# Discharge voltage as a measure of target coverage

## Premises and conventions

A metal target is the cathode of a steady direct-current discharge in a mixture of a sputtering gas and a reactive gas. Part of its surface is bare metal and the rest is covered by a compound. The discharge voltage $V$ is the magnitude of the potential difference between anode and target, so $V>0$, and $e$ is the elementary charge.

The bombarded area is $A$, the ion current density at the point $\mathbf r$ of that area is $j(\mathbf r)\ge 0$, and the ion current is $I=\int j\,dA$. The local coverage $\vartheta(\mathbf r)$, between 0 and 1, is the fraction of the surface near $\mathbf r$ that is compound. The target is called *metallic* when $\vartheta=0$ everywhere and *fully poisoned* when $\vartheta=1$ everywhere.

The discharge is described by four premises.

1. **Sheath.** The whole voltage $V$ falls across the cathode sheath, and none across the plasma or the compound layer. Electrons start from the target at rest and cross the sheath without collisions, so each enters the plasma with the energy $eV$. The ions are singly charged.

2. **Emission.** Electrons leave the target through ion impact. An ion releases on average $\gamma_m$ electrons from metal and $\gamma_c$ electrons from compound. These secondary-emission yields are positive and do not depend on the ion energy or on the state of the neighbouring surface. A fraction $f$ of the released electrons escapes into the plasma, and the rest return to the target without ionising.

3. **Ionisation.** All ionisation is paid for by the energy that the escaping electrons gain in the sheath. A fraction $\varepsilon_e$ of this energy is spent in the gas, where one ion is made for each amount $W$ spent. The energy $W$ includes the losses to excitation, and the count of ions includes those made by later generations of electrons. A fraction $\varepsilon_i$ of the ions reaches the target.

4. **Constancy.** The quantities $W$, $f$, $\varepsilon_e$ and $\varepsilon_i$, and the mixture of ion species to which the yields refer, do not depend on the voltage, the current, the coverage or the position on the target.

## The maintenance voltage

Let $\bar\gamma$ be the number of electrons released per incident ion, averaged over all the ions that strike the target. Ions arrive at the rate $I/e$, so by premise 2 electrons escape into the plasma at the rate $f\bar\gamma I/e$. The product $f\bar\gamma$ is the *effective* secondary-emission yield.

By premise 1 each of these electrons carries the energy $eV$. By premise 3 it makes $\varepsilon_e eV/W$ ions, of which the fraction $\varepsilon_i$ comes back to the target. In a steady state the ions supplied in this way are the same ions that make up the current $I$:

$$
\frac{I}{e}=\varepsilon_i\,\frac{\varepsilon_e\,eV}{W}\,f\bar\gamma\,\frac{I}{e}.
$$

A burning discharge has $I\neq0$, so the current cancels and leaves a condition on the voltage:

$$
V=\frac{K}{\bar\gamma},\qquad K=\frac{W}{e\,f\,\varepsilon_e\,\varepsilon_i}. \tag{1}
$$

The maintenance voltage is thus inversely proportional to the effective yield. A surface that emits fewer electrons per ion requires each electron to make more ions, and hence to fall through a larger voltage. By premise 4 the voltage scale $K$ is the same for every state of the target, so the coverage enters (1) through $\bar\gamma$.

## Averaging over the target

An area element $dA$ receives $j\,dA/e$ ions per unit time. Of these, the fraction $1-\vartheta$ lands on metal and the fraction $\vartheta$ on compound. By premise 2 the two kinds of surface emit independently, so their contributions add. Dividing the total rate of emission by the total rate of ion arrival gives

$$
\bar\gamma=\frac1I\int j\,\bigl[(1-\vartheta)\gamma_m+\vartheta\gamma_c\bigr]\,dA .
$$

The yields are constants and can be taken outside the integral, with the result

$$
\bar\gamma=(1-\theta)\gamma_m+\theta\gamma_c,\qquad
\theta=\frac1I\int j\,\vartheta\,dA. \tag{2}
$$

The yield therefore averages linearly, provided that the coverage $\theta$ is understood as the mean of the local coverage *weighted by the ion current*. Since the weight $j/I$ is non-negative and integrates to 1, $\theta$ lies between 0 and 1. In what follows, "coverage" without a qualifier means this $\theta$.

## The voltage law and its inverse

Setting $\theta=0$ and $\theta=1$ in (1) and (2) gives the voltages of the metallic and of the fully poisoned target,

$$
V_m=\frac{K}{\gamma_m},\qquad V_c=\frac{K}{\gamma_c}.
$$

At any other coverage, (1) gives $1/V=\bar\gamma/K=(1-\theta)\gamma_m/K+\theta\gamma_c/K$. The two ratios on the right are $1/V_m$ and $1/V_c$, so

$$
\boxed{\;\frac1V=\frac{1-\theta}{V_m}+\frac{\theta}{V_c}\;} \tag{3}
$$

Under premises 1 to 4, the discharge voltage is the weighted harmonic mean of its two end values. The yields and the four constants in $K$ have dropped out, so two voltage readings calibrate the whole curve.

To invert the law, subtract $1/V_m$ from both sides, which gives $1/V-1/V_m=\theta\,(1/V_c-1/V_m)$. For $V_c\neq V_m$ it follows that

$$
\theta=\frac{1/V_m-1/V}{1/V_m-1/V_c}=\frac{V_c}{V}\,\frac{V-V_m}{V_c-V_m}. \tag{4}
$$

If $V_c=V_m$, the voltage in (3) is constant and carries no information about the coverage.

Define the *voltage contrast* $\kappa=(V_c-V_m)/V_m=\gamma_m/\gamma_c-1$, which exceeds $-1$ because the yields are positive. Multiplying (3) by $V_c=(1+\kappa)V_m$ gives $V_c/V=(1-\theta)(1+\kappa)+\theta$, or

$$
V(\theta)=\frac{V_c}{1+\kappa(1-\theta)}. \tag{5}
$$

The *sensitivity* $S$ is the relative change of voltage per unit change of coverage. Differentiating the logarithm of (5), or equivalently that of (1), gives

$$
S=\frac{d\ln V}{d\theta}=\frac{\kappa}{1+\kappa(1-\theta)}
=\frac{V\,(V_c-V_m)}{V_mV_c}=\frac{\gamma_m-\gamma_c}{\bar\gamma}. \tag{6}
$$

The denominator $1+\kappa(1-\theta)$ is positive for $0\le\theta\le1$, so $S$ has the sign of $\kappa$. The voltage rises with coverage if the compound emits fewer electrons than the metal, and falls if it emits more. In either case each voltage between $V_m$ and $V_c$ belongs to one coverage.

### Departure from a straight line

Linear interpolation between the end voltages would give the estimate $\theta_{\rm lin}=(V-V_m)/(V_c-V_m)$. By (4) and (5),

$$
\theta_{\rm lin}=\theta\,\frac{V}{V_c}=\frac{\theta}{1+\kappa(1-\theta)},\qquad
\frac{d\theta_{\rm lin}}{d\theta}=\frac{1+\kappa}{[1+\kappa(1-\theta)]^2}.
$$

The difference $\theta-\theta_{\rm lin}$ vanishes at both ends. It is stationary where the derivative above equals 1, that is, where $1+\kappa(1-\theta)=\sqrt{1+\kappa}$. This occurs at $\theta_*=\sqrt{1+\kappa}/(\sqrt{1+\kappa}+1)$, and there

$$
(\theta-\theta_{\rm lin})_*=\theta_*\left(1-\frac{1}{\sqrt{1+\kappa}}\right)
=\frac{\sqrt{1+\kappa}-1}{\sqrt{1+\kappa}+1}. \tag{7}
$$

This extreme departure tends to $\kappa/4$ as the contrast tends to zero.

## What the weighted coverage represents

### Relation to the sputtered flux

Suppose that an ion ejects on average $Y_m$ metal atoms from bare metal and $Y_c$ metal atoms from compound, and that both sputter yields are constant between $V_m$ and $V_c$. The averaging that led to (2) then applies unchanged, and the mean number of metal atoms ejected per ion is

$$
Y=(1-\theta)Y_m+\theta Y_c. \tag{8}
$$

The same $\theta$ appears in (2) and (8). A voltage reading therefore fixes the metal flux per ion through (4) and (8), whatever the shape of the current profile.

### Relation to the covered area

The covered fraction of the area is $\theta_A=A^{-1}\int\vartheta\,dA$. Let unprimed and primed quantities refer to two points of the target. Expanding the product in the following integrand gives $2AI\theta-2AI\theta_A$ for the double integral, so

$$
\theta-\theta_A=\frac{1}{2AI}\iint (j-j')(\vartheta-\vartheta')\,dA\,dA'. \tag{9}
$$

To fix the sign, take a nitride with one nitrogen atom per metal atom. Let $\mathrm N_2$ molecules arrive with a uniform flux density $\Gamma>0$ and stick to bare metal with probability $s$, each forming two formula units. Let sputtering be the process that removes the compound. The local steady state is then

$$
2s\Gamma(1-\vartheta)=\frac{j}{e}\,Y_c\,\vartheta,
\qquad\text{so}\qquad
\vartheta=\frac{j_0}{j_0+j},\qquad j_0=\frac{2es\Gamma}{Y_c}.
$$

The local coverage decreases as $j$ increases, so the integrand of (9) is negative wherever $j\ne j'$. Hence $\theta<\theta_A$ for a non-uniform current, and $\theta=\theta_A$ for a uniform one.

For a straight erosion track of half-width $L$, take the triangular profile $j=j_{\max}\xi$, where $\xi=1-|x|/L$ and $x$ is the distance from the centre line. Equal intervals of $\xi$ have equal areas, and the mean of $\xi$ is $1/2$. With $a=j_0/j_{\max}$,

$$
\theta_A=\int_0^1\frac{a\,d\xi}{a+\xi}=a\ln\!\left(1+\frac1a\right),\qquad
\theta=2\int_0^1\frac{a\,\xi\,d\xi}{a+\xi}=2a\,(1-\theta_A). \tag{10}
$$

The last step uses $\xi/(a+\xi)=1-a/(a+\xi)$.

## Holding the coverage by holding the voltage

Let a controller adjust the reactive-gas flow until the voltage reading equals a set value $V_s=V(\theta_s)$, computed from (3) for the desired coverage $\theta_s$. We assume that the loop is stable and has settled, and we admit two errors.

The first is a *drift* of the voltage scale after calibration, from $K$ to $K(1+\delta)$ with $\delta>-1$. It stands for any slow change of $W$, $f$, $\varepsilon_e$ or $\varepsilon_i$, and by (1) it multiplies the voltage at every coverage by $1+\delta$. The second is an additive *reading error* $u$, with relative size $\nu=u/V_s<1$.

With $V(\theta)$ still denoting the calibrated curve, the controller settles where

$$
(1+\delta)\,V(\theta)+u=V_s,\qquad\text{that is,}\qquad
\frac{V_s}{V(\theta)}=\frac{1+\delta}{1-\nu}.
$$

Now write (3) at $\theta$ and at $\theta_s$, subtract, and multiply by $V_s$. With $S_s$ the sensitivity (6) at the set point, this gives

$$
\frac{V_s}{V(\theta)}=1-(\theta-\theta_s)\,\frac{V_s(V_c-V_m)}{V_mV_c}=1-S_s\,(\theta-\theta_s).
$$

Equating the two expressions for $V_s/V(\theta)$ yields the coverage error, with no expansion in $\delta$ or $\nu$:

$$
\theta-\theta_s=-\frac{1}{S_s}\,\frac{\delta+\nu}{1-\nu}. \tag{11}
$$

For $\kappa>0$, an upward drift makes the controller uncover the target in order to bring the voltage back down. By (8) the mean sputter yield then departs from its set value $Y_s$ by

$$
\frac{Y-Y_s}{Y_s}=-\frac{Y_m-Y_c}{Y_s}\,(\theta-\theta_s). \tag{12}
$$

Equation (11) describes an operating point as long as the resulting $\theta$ lies between 0 and 1. For $\kappa>0$ and $u=0$ this requires

$$
-S_s(1-\theta_s)\le\delta\le S_s\,\theta_s. \tag{13}
$$

Outside this window no coverage produces the set voltage.

### The contrast needed for a given tolerance

Suppose that $|\delta|\le\delta_0<1$ and $|u|\le u_0$, and put $\nu_0=u_0/V_s<1$. The magnitude of (11) is largest at $\delta=\delta_0$ and $\nu=\nu_0$, where the numerator is greatest and the denominator least:

$$
|\theta-\theta_s|\le\frac{b}{|S_s|},\qquad b=\frac{\delta_0+\nu_0}{1-\nu_0}. \tag{14}
$$

Since $S_s\to\kappa$ for small contrast, this bound grows as $1/|\kappa|$, whereas the departure (7) from a straight line shrinks in proportion to $\kappa$.

Let $\tau$ be the tolerance on the coverage, smaller than both $\theta_s$ and $1-\theta_s$. It is met for all admitted errors if $|S_s|\ge S_{\min}=b/\tau$. Inserting (6) and solving for the contrast at given $\theta_s$ and $\nu_0$ gives

$$
|\kappa|\ge\frac{S_{\min}}{1\mp S_{\min}(1-\theta_s)}. \tag{15}
$$

The upper sign holds for $\kappa>0$, where $S_{\min}(1-\theta_s)<1$ is required, and the lower sign for $\kappa<0$. Solved instead for the drift at given contrast, the same condition reads

$$
\delta_0\le\tau\,|S_s|\,(1-\nu_0)-\nu_0. \tag{16}
$$

### Removing the drift with a reference reading

Equation (4) is unchanged when $V$, $V_m$ and $V_c$ are multiplied by a common factor. A fresh reading of $V_m$ can therefore be used to rescale the set value. Let this reading be $(1+\delta)V_m+u_1$, with its own error $u_1$, and let $\delta$ stay the same during the run that follows. Multiplying $V_s$ by the ratio of the new reading to the old $V_m$ makes the controller settle where

$$
(1+\delta)\,V(\theta)+u=(1+\delta)\,V_s+u_1\frac{V_s}{V_m}.
$$

Division by $1+\delta$ turns this into $V(\theta)+u'=V_s$, which is the earlier condition with no drift and with the reading error

$$
u'=\frac{u-u_1V_s/V_m}{1+\delta},\qquad
|u'|\le\frac{u_0\,(1+V_s/V_m)}{1-\delta_0}, \tag{17}
$$

where $|u_1|\le u_0$ has been assumed. The bound (14) then applies with $\delta_0$ set to zero and $u_0$ replaced by the bound on $|u'|$.

## Numerical illustration: a model tantalum target in argon and nitrogen

Consider a model of a tantalum target sputtered in $\mathrm{Ar/N_2}$, with a nitride whose electron yield is close to that of the metal. Its parameters are assumed round values, and the results belong to the model.

For the discharge we assume that $W$ is 30 eV, $f$ is 0.8, $\varepsilon_e$ is 0.9 and $\varepsilon_i$ is 0.9. The assumed electron yields are 0.125 for the metal and 0.12 for the nitride, and the assumed sputter yields are 0.6 and 0.15 respectively. The task is to hold the coverage at 0.5 within a tolerance of 0.05, against an assumed drift of up to 0.5 % and an assumed reading error of up to 0.2 V.

Equation (1) gives a voltage scale $K$ of 46.3 V. The metallic target then runs at 370.4 V and the fully poisoned target at 385.8 V. The whole range of coverage is spanned by 15.4 V, a contrast of 4.17 %.

By (3) the set voltage is 377.9 V, and by (6) the sensitivity there is 0.0408. The mean sputter yield (8) at the set point is 0.375. For the triangular current profile, (10) gives a ratio $a$ of 0.616, so the nitride covers a fraction 0.594 of the track area, more than the weighted coverage that the voltage indicates.

The largest errors allowed by (14), (12) and (17) are as follows.

| Errors present | Largest error in coverage | Largest error in $Y$ (%) |
|---|---|---|
| Reading error alone | 0.013 | 1.6 |
| Drift alone | 0.122 | 14.7 |
| Both | 0.136 | 16.3 |
| Both, after a reference reading of $V_m$ | 0.026 | 3.2 |

The departure (7) of the voltage law from a straight line is at most 0.010 in coverage, less than any coverage error in the table. The drift alone exceeds the tolerance, and by (13) an upward drift of 2.04 % would drive the target to the metallic state even with an error-free reading.

To meet the tolerance with both errors present and the same set voltage, (15) requires a positive contrast of at least 11.7 %, which is 2.8 times that of the model. With the contrast left as it is, (16) requires the drift to stay below 0.15 %. A reference reading of the metallic voltage meets the tolerance with neither change, since it reduces the largest coverage error from 0.136 to 0.026.

The plot below shows the largest coverage error against the contrast for the four cases of the table, from (14) and (17), with $\theta_s$ held at 0.5, $V_s$ at 377.9 V, $\delta_0$ at 0.5 % and $u_0$ at 0.2 V. All four errors fall roughly as $1/\kappa$ at small contrast, and the drift accounts for most of the combined error. With both errors present the curve comes down to the tolerance only at a contrast of 11.7 %, whereas after a reference reading it is already below the tolerance at the model's 4.17 %.

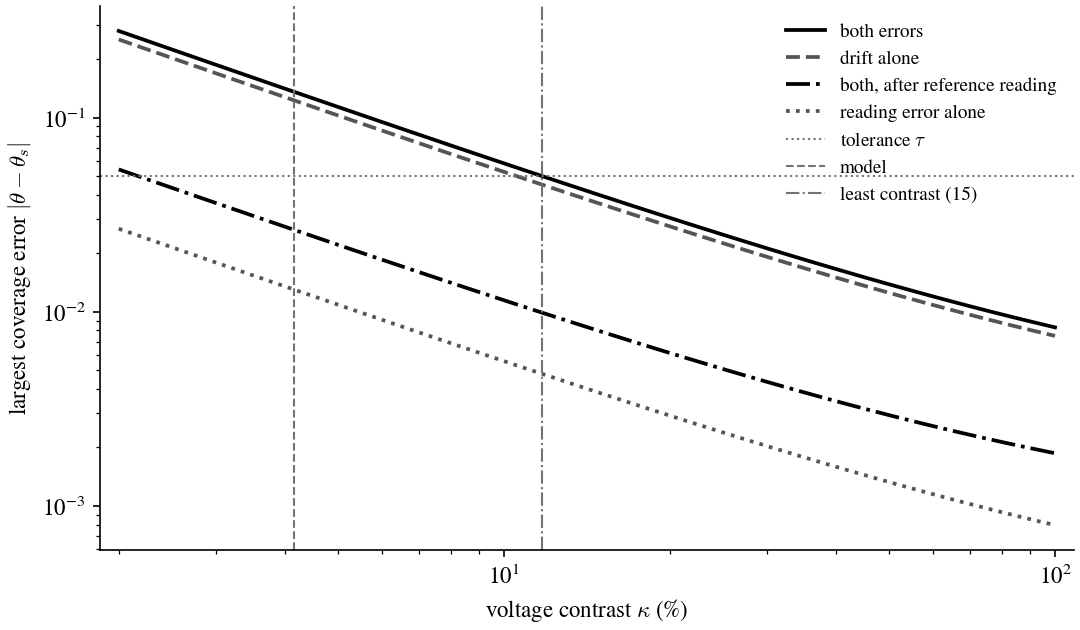

